# Appendix: Response of a Kekulé vortex to changes of gap, winding, symmetry and dimension

## A.1 The classification of defects

Consider noninteracting electrons in a $d$-dimensional crystal with a defect. Enclose the defect in a sphere $S^D$ on which the Hamiltonian varies slowly and is gapped at the Fermi level. The Bloch Hamiltonian $H(\mathbf k,\mathbf r)$ is then defined on $T^d\times S^D$, where $T^d$ is the Brillouin zone. Time reversal $\mathcal T$, particle-hole conjugation $\mathcal C$ and chiral symmetry $\Gamma$, where present, act as

$$\mathcal T H(\mathbf k,\mathbf r)\mathcal T^{-1}=H(-\mathbf k,\mathbf r),\qquad \mathcal C H(\mathbf k,\mathbf r)\mathcal C^{-1}=-H(-\mathbf k,\mathbf r),\qquad \Gamma H\Gamma=-H .$$

Label the real classes AI, BDI, D, DIII, AII, CII, C, CI by $s=0,\dots,7$ modulo 8, and the complex classes A, AIII by $s=0,1$ modulo 2. Strong invariants are those that do not derive from a lower-dimensional subtorus of $T^d$. The theorem of Teo and Kane states that they form a group $G$ with

$$G(s;d,D)=G(s+1;d+1,D)=G(s-1;d,D+1).$$

The group is therefore a function of the single combination $s-\delta$, where $\delta=d-D$. For the complex classes it is $\mathbb Z$ when $s-\delta$ is even and trivial when it is odd. For the real classes it is:

| $(s-\delta)$ mod 8 | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|---|
| $G$ | $\mathbb Z$ | $\mathbb Z_2$ | $\mathbb Z_2$ | 0 | $2\mathbb Z$ | 0 | 0 | 0 |

The defect has dimension $d-D-1=\delta-1$. By the bulk-defect correspondence it binds the boundary modes of a $\delta$-dimensional phase of the same class.

## A.2 The vortex and its invariant

Model graphene by spinless electrons on a honeycomb lattice with sublattices A and B, an assumed hopping energy $t=3$ eV and an assumed bond length $a=0.14$ nm. Take the bands to be linear near the two valleys $\pm$, with $\hbar v=3ta/2=0.630$ eV nm. A Kekulé modulation of the bonds couples the valleys through a complex amplitude $\Delta$. In the basis $(A_+,A_-,B_+,B_-)$, with $p_\pm=p_x\pm ip_y$,

$$H=\begin{pmatrix}0&q\\ q^\dagger&0\end{pmatrix},\qquad q=\begin{pmatrix}vp_-&\Delta\\ \Delta^*&-vp_+\end{pmatrix},\qquad \Delta=\frac{\Delta_0\,r}{\sqrt{r^2+R^2}}\,e^{in\theta}. \tag{A1}$$

Here $(r,\theta)$ are polar coordinates and the integer $n$ is the winding of the vortex. The profile is assumed, as are the amplitude $\Delta_0=50$ meV and the core radius $R=10$ nm. The decay length is $\xi=\hbar v/\Delta_0=12.6$ nm. All numbers below belong to this model.

The chiral symmetry is $\Gamma=\mathrm{diag}(1,1,-1,-1)$, equal to $+1$ on A and $-1$ on B. Time reversal is valley exchange followed by complex conjugation, and $\mathcal C=\Gamma\mathcal T$. Since $\mathcal T^2=\mathcal C^2=+1$, the class is BDI, with $s=1$. A circle surrounds the vortex, so $d=2$, $D=1$ and $\delta=1$. Hence $s-\delta=0$ and the group is $\mathbb Z$: the vortex binds zero modes like the end of a chiral chain.

On a circle of radius much larger than $R$ and $\xi$, define

$$\mathbf g=(\hbar vk_x,\ \hbar vk_y,\ \Delta_0\cos n\theta,\ \Delta_0\sin n\theta).$$

Then $H^2=|\mathbf g|^2$, and $iq/|\mathbf g|$ lies in $SU(2)\cong S^3$. The invariant is the degree of the map $\mathbf g/|\mathbf g|$. We let the $\mathbf k$ plane stand for $T^2$, on the premise that the bands away from the valleys do not depend on $\theta$ and add nothing to the integral. The determinant in the degree equals $n(\hbar v\Delta_0)^2$, so

$$N=\frac{1}{2\pi^2}\int d^2k\,d\theta\,\frac{\det(\mathbf g,\partial_{k_x}\mathbf g,\partial_{k_y}\mathbf g,\partial_\theta\mathbf g)}{|\mathbf g|^4}=2n\int_0^\infty\frac{x\,dx}{(1+x^2)^2}=n, \tag{A2}$$

where $x=k\xi$. With this orientation $N$ is the number of zero modes on A minus the number on B; Section A.4 confirms the sign.

## A.3 Six changes, predicted by reasoning

Start from $n=1$, with one zero mode on A. How do its energy, size and valley content respond to each of the following changes, made one at a time?

**(a) Double $\Delta_0$.** Neither $s$, $\delta$ nor $N$ changes, so the energy stays zero. A larger gap confines the mode more tightly. For a narrow core the radius scales as $\xi$. For a wide core the mode sees $|\Delta|\approx\Delta_0r/R$, and its radius scales as $\sqrt{R\xi}$. The radius should therefore be multiplied by a factor between $1/2$ and $1/\sqrt2$.

**(b) Change the winding.** By (A2), $n=-1$ moves the mode to B, and $n=2$ gives two zero modes on A. For $n=2$ the extra phase winding forces an angular dependence on one valley component of each mode. The centrifugal term should push the modes outward.

**(c) Apply a perpendicular field $B=0.2$ T along $+z$.** Replace $\mathbf p$ by $\boldsymbol\pi=\mathbf p+e\mathbf A$, with electron charge $-e$. This breaks $\mathcal T$ and $\mathcal C$ but keeps $\Gamma$. The class becomes AIII, for which $s-\delta=0$ again gives $\mathbb Z$. On the surrounding circle $\mathbf A$ shifts the origin of $\mathbf k$, which leaves (A2) unchanged, so the energy stays zero.

Without $\mathcal T$ the two valleys can carry different weights. Since $[\pi_-,\pi_+]=2\hbar eB>0$, the lowering operator is $\pi_-$, and the zeroth Landau level on A belongs to valley $-$. The mode should lean toward that valley by an amount of order $eB\xi^2/\hbar=0.048$.

**(d) Add a sublattice potential $\mu\Gamma$ with $\mu=10$ meV.** This keeps $\mathcal T$ but breaks $\Gamma$ and $\mathcal C$. The class becomes AI, with $s-\delta=-1\equiv7$, and the group is trivial. Nothing pins the level, and because the mode lives on A it should rise by $\mu$.

**(e) Add a second-neighbour hopping $-t_2$, with an assumed $t_2=0.3$ eV.** Hopping within a sublattice also gives class AI. With this sign it lowers states of finite momentum relative to the Dirac point. The mode contains momenta of order $1/\xi$, so it should fall by an amount of order $t_2a^2/\xi^2=0.037$ meV.

**(f) Extend the vortex to a line along $z$.** Add the term $\hbar v_zk_z\Gamma$ and impose no symmetry. Now $d=3$, $D=1$, $\delta=2$, and the class is A. Since $s-\delta$ is even, the group is $\mathbb Z$. The line should carry one chiral mode, like the edge of a two-dimensional Chern insulator.

## A.4 The zero modes

A zero mode on A obeys $q^\dagger\psi_A=0$. Include the field in the gauge $\mathbf A=\tfrac12B(-y,x)$, and define $b=eB/2\hbar$ and $\kappa(r)=|\Delta|/\hbar v$. Then

$$\pi_\pm=-i\hbar e^{\pm i\theta}\left(\partial_r\pm\frac ir\partial_\theta\mp br\right).$$

The ansatz $\psi_A=\left(f\,e^{im\theta},\,-ih\,e^{il\theta}\right)$, with integer $m$ and $l=m+1-n$, gives real equations:

$$f'=\left(\frac mr+br\right)f-\kappa h,\qquad h'=-\left(\frac lr+br\right)h-\kappa f. \tag{A3}$$

At large $r$ the coefficient matrix has one positive and one negative eigenvalue, so one solution decays. Near the origin the two independent solutions start as $f\sim r^m$ and $h\sim r^{n-1-m}$. For $0\le m\le n-1$ both are regular, and the decaying solution is a zero mode.

For any other $m$, a regular solution has $r^{1-n}fh\to0$ at the origin, and a decaying solution has the same limit at infinity. Equations (A3) imply

$$\frac{d}{dr}\left(r^{1-n}fh\right)=-\kappa\,r^{1-n}\left(f^2+h^2\right)<0,$$

so no solution can do both. Sublattice A thus carries $n$ zero modes for $n>0$ and none for $n\le0$. The reflection $y\to-y$ turns $q^\dagger$ into $q$ while reversing $n$ and $B$. Sublattice B therefore carries $|n|$ zero modes for $n<0$ and none otherwise. The difference of the two counts is $n$ at any field, in agreement with (A2).

For $n=1$ and $B=0$, equations (A3) with $m=l=0$ give

$$f=h=f_0=e^{-(\rho-R)/\xi},\qquad \rho=\sqrt{r^2+R^2}.$$

Let $\langle\cdots\rangle$ denote the normalised average with weight $f_0^2\,r\,dr$. Using $r\,dr=\rho\,d\rho$,

$$\int_0^\infty f_0^2\,r\,dr=\frac{\xi(\xi+2R)}{4},\qquad \langle r^2\rangle=\frac{\xi\,(3\xi^2+6R\xi+4R^2)}{2(\xi+2R)}. \tag{A4}$$

We take $\langle r^2\rangle^{1/2}$ as the radius of the mode.

## A.5 The six changes, calculated

### (a) Gap amplitude

The function $f_0$ is a zero mode for every $\Delta_0>0$. Equation (A4) tends to $3\xi^2/2$ for $R\ll\xi$ and to $R\xi$ for $R\gg\xi$, which are the two scalings used above. Doubling $\Delta_0$ halves $\xi$, and the radius falls from 17.8 nm to 10.4 nm. The ratio, 0.584, lies between the predicted bounds.

Compared with its narrow-core limit $\sqrt{3/2}\,\xi$ and its wide-core limit $\sqrt{R\xi}$, the full radius from (A4) is larger at every $\Delta_0$, as the plot shows for fixed $R=10$ nm. It approaches the first limit, proportional to $1/\Delta_0$, at small gaps and the second, proportional to $1/\sqrt{\Delta_0}$, at large gaps. The two limits cross at $\Delta_0=3\hbar v/2R=94.5$ meV, so the marked doubling from 50 meV to 100 meV falls in the crossover, where neither scaling holds alone.

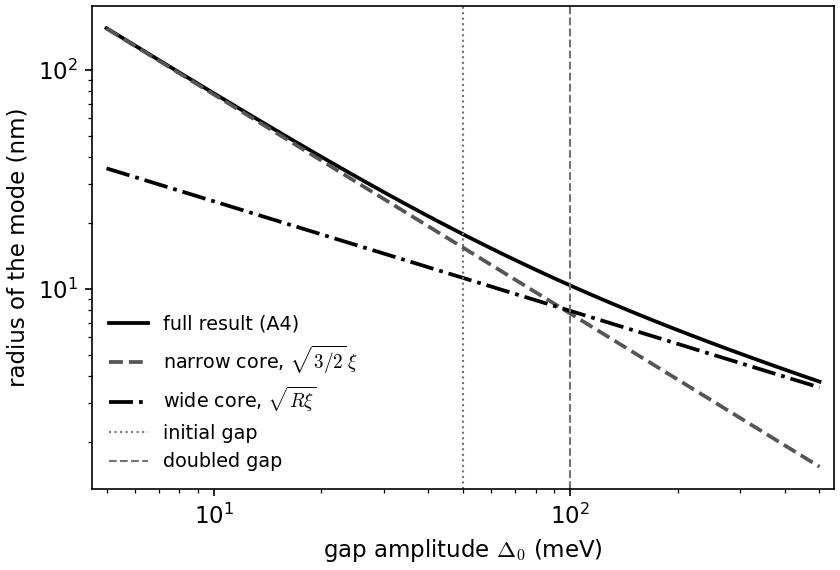

### (b) Winding

For $n=-1$ the reflection gives the same profile $f_0$ on B. For $n=2$ take the narrow-core limit $R\to0$, in which $\kappa=1/\xi$. The $m=0$ solution of (A3) is

$$f=rK_1(r/\xi),\qquad h=rK_0(r/\xi),$$

where $K_0$ and $K_1$ are modified Bessel functions. The $m=1$ solution has $f$ and $h$ interchanged. The integrals

$$\int_0^\infty x^3\left(K_0^2+K_1^2\right)dx=1,\qquad \int_0^\infty x^5\left(K_0^2+K_1^2\right)dx=\frac83$$

give a mean square radius $8\xi^2/3$ for each mode, against $3\xi^2/2$ for $n=1$. In this limit the radius grows by the factor $4/3$, from 15.4 nm to 20.6 nm.

### (c) Magnetic field

Section A.4 shows that the energy remains zero. For $n=1$, set $\sigma=f+h$ and $\eta=h-f$. Equations (A3) become

$$\sigma'=-\kappa\sigma-br\eta,\qquad \eta'=\kappa\eta-br\sigma .$$

To first order in $b$, the decaying solution is

$$\sigma=f_0,\qquad \eta=\frac{b}{f_0}\int_r^\infty f_0^2(r')\,r'dr'=\frac{b\xi}{4}(2\rho+\xi)f_0 .$$

Define the valley polarisation $P$ as the weight in valley $-$ minus the weight in valley $+$. Since $h^2-f^2=\sigma\eta$ and $h^2+f^2=(\sigma^2+\eta^2)/2$, exchanging the order of integration gives, to first order,

$$P=\frac{2\int_0^\infty\sigma\eta\,r\,dr}{\int_0^\infty f_0^2\,r\,dr}=b\langle r^2\rangle=\frac{eB\langle r^2\rangle}{2\hbar}.$$

The polarisation equals the flux through a disc with the radius of the mode, in units of $2\pi\hbar/e$. At 0.2 T it is $P=+0.0479$, with the predicted sign and order of magnitude.

### (d) Sublattice potential

A zero mode of $H$ is an eigenvector of $\Gamma$ with eigenvalue $\operatorname{sgn}n$. It is therefore an eigenvector of $H+\mu\Gamma$, with unchanged wave function and energy

$$E=\mu\operatorname{sgn}n .$$

The level rises by 10 meV for $n=1$ and falls by the same amount for $n=-1$. Because $\Gamma$ anticommutes with $H$, we have $(H+\mu\Gamma)^2=H^2+\mu^2$. The continuum edges move to $\pm\sqrt{\Delta_0^2+\mu^2}=\pm51.0$ meV. For $n=1$ the distance from the level to the upper edge shrinks from 50 meV to 41.0 meV.

At fixed $\mu\ne0$, reducing $\Delta_0$ to zero removes the vortex while the bulk gap stays open, and the level merges with the continuum edge. This deformation connects the vortex to a uniform system, as the trivial group of class AI requires.

### (e) Second-neighbour hopping

Let $\gamma(\mathbf k)$ be the sum of $e^{i\mathbf k\cdot\mathbf a_j}$ over the three bond vectors $\mathbf a_j$. The hopping adds $-t_2(|\gamma|^2-3)$ on both sublattices. To second order in the distance $k$ from a valley, $|\gamma|^2=\tfrac94a^2k^2$. Measure energies from the shifted Dirac point $3t_2$. To first order in $t_2$ the level lies at

$$E=-\tfrac94t_2a^2\langle\kappa^2\rangle,$$

because $f_0'=-\kappa f_0$ makes the mean square wave number equal to $\langle\kappa^2\rangle$. Inserting $\kappa^2=(1-R^2/\rho^2)/\xi^2$ and using (A4),

$$E=-\frac{9t_2a^2}{4\xi^2}\left[1-\frac{\zeta^2e^{\zeta}E_1(\zeta)}{1+\zeta}\right],\qquad \zeta=\frac{2R}{\xi},$$

where $E_1(\zeta)=\int_\zeta^\infty e^{-x}\,dx/x$. With $\zeta=1.59$ the bracket is 0.581 and $E=-0.0484$ meV, with the predicted sign and order of magnitude. The perturbation is the same on A and B, so this shift, unlike that in (d), keeps its sign when the vortex is reversed.

### (f) Line defect

The added term gives $\mathbf g$ a fifth component, $\hbar v_zk_z$. The class A invariant on $T^3\times S^1$ is the second Chern number $C_2$, here the degree of the map $\mathbf g/|\mathbf g|$ to $S^4$. Let $\mathbf k$ space stand for $T^3$ on the same premise as in (A2), and fix the sign by the orientation $(k_x,k_y,\theta,k_z)$:

$$C_2=\frac{3}{8\pi^2}\int d^3k\,d\theta\,\frac{\det(\mathbf g,\partial_{k_x}\mathbf g,\partial_{k_y}\mathbf g,\partial_\theta\mathbf g,\partial_{k_z}\mathbf g)}{|\mathbf g|^5}=3n\operatorname{sgn}v_z\int_0^\infty\frac{x^2\,dx}{(1+x^2)^{5/2}}=n\operatorname{sgn}v_z .$$

At fixed $k_z$ the problem is that of (d) with $\mu=\hbar v_zk_z$. Each of the $|n|$ zero modes becomes a branch

$$E=\hbar v_zk_z\operatorname{sgn}n .$$

The number of branches moving toward $+z$ minus the number moving toward $-z$ is $n\operatorname{sgn}v_z=C_2$. For $n=1$ and $v_z>0$, one mode travels toward $+z$ at speed $v_z$.

If a smooth periodic function $M(k_z)$ replaces $\hbar v_zk_z$, the $k_z$ integrand is the total derivative of a function of $M$, and $C_2=0$. The branch $E=M(k_z)\operatorname{sgn}n$ then crosses zero as often downward as upward, so the net number of chiral modes again equals $C_2$.

## A.6 Results

| Change from $n=1$ | Class | $\delta$ | Group | Energy | Other response |
|---|---|---|---|---|---|
| $\Delta_0\to2\Delta_0$ | BDI | 1 | $\mathbb Z$ | 0 | radius multiplied by 0.584 |
| $n\to-1$ | BDI | 1 | $\mathbb Z$ | 0 | mode moves to B |
| $n\to2$ | BDI | 1 | $\mathbb Z$ | 0 | two modes, radius multiplied by $4/3$ for $R\to0$ |
| $B=0.2$ T | AIII | 1 | $\mathbb Z$ | 0 | $P=+0.0479$ to first order |
| $\mu=10$ meV | AI | 1 | 0 | $+10$ meV | shift is odd in $n$ |
| $t_2=0.3$ eV | AI | 1 | 0 | $-0.0484$ meV to first order | shift is even in $n$ |
| $\hbar v_zk_z\Gamma$ | A | 2 | $\mathbb Z$ | $\hbar v_zk_z$ | one chiral mode |